## Choosing which polariser to rotate

An ellipsometer measures $r_p/r_s=\tan\psi\,e^{i\Delta}$. Rotating the polariser before the sample lets a polarised source modulate the signal; rotating the analyser after it does the same for a polarisation-sensitive detector. The figure compares these errors, calculated with ideal polarisers for bare, opaque tungsten at 633 nm and 70° incidence, using a rough typical index. Here $p$ is the source's degree of linear polarisation, and $|d|$ is the relative amplitude of the detector's polarisation response.

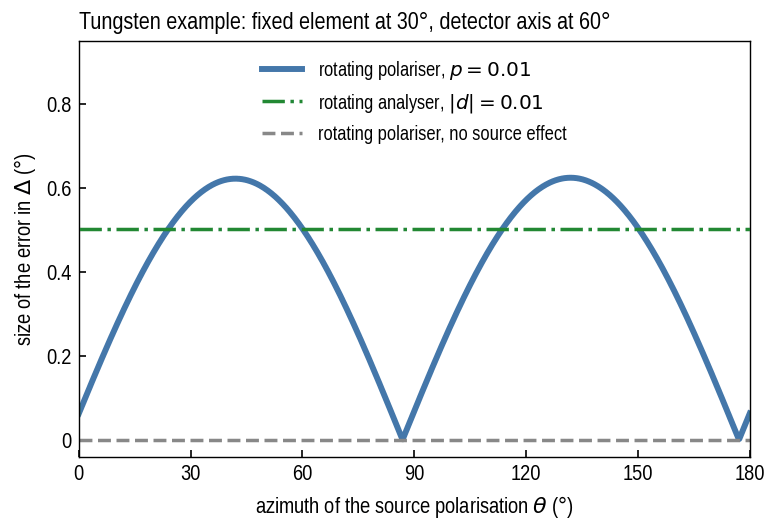

Where blue lies below green, the rotating polariser gives the better $\Delta$; under the parts of the humps above green, the rotating analyser does. For such small $p$, the blue error scales nearly in proportion to $p$. The green level is about 0.8 of the hump height, so reducing $p$ below about 0.008 would favour the rotating polariser at every source azimuth.

Now find the blue minimum just before 90°. The source still modulates the signal there, but its effect falls almost entirely on $\psi$: the error is about 0.22°, against 0.13° for the rotating analyser. At that azimuth, the rotating polariser is the choice for $\Delta$, and the rotating analyser for $\psi$.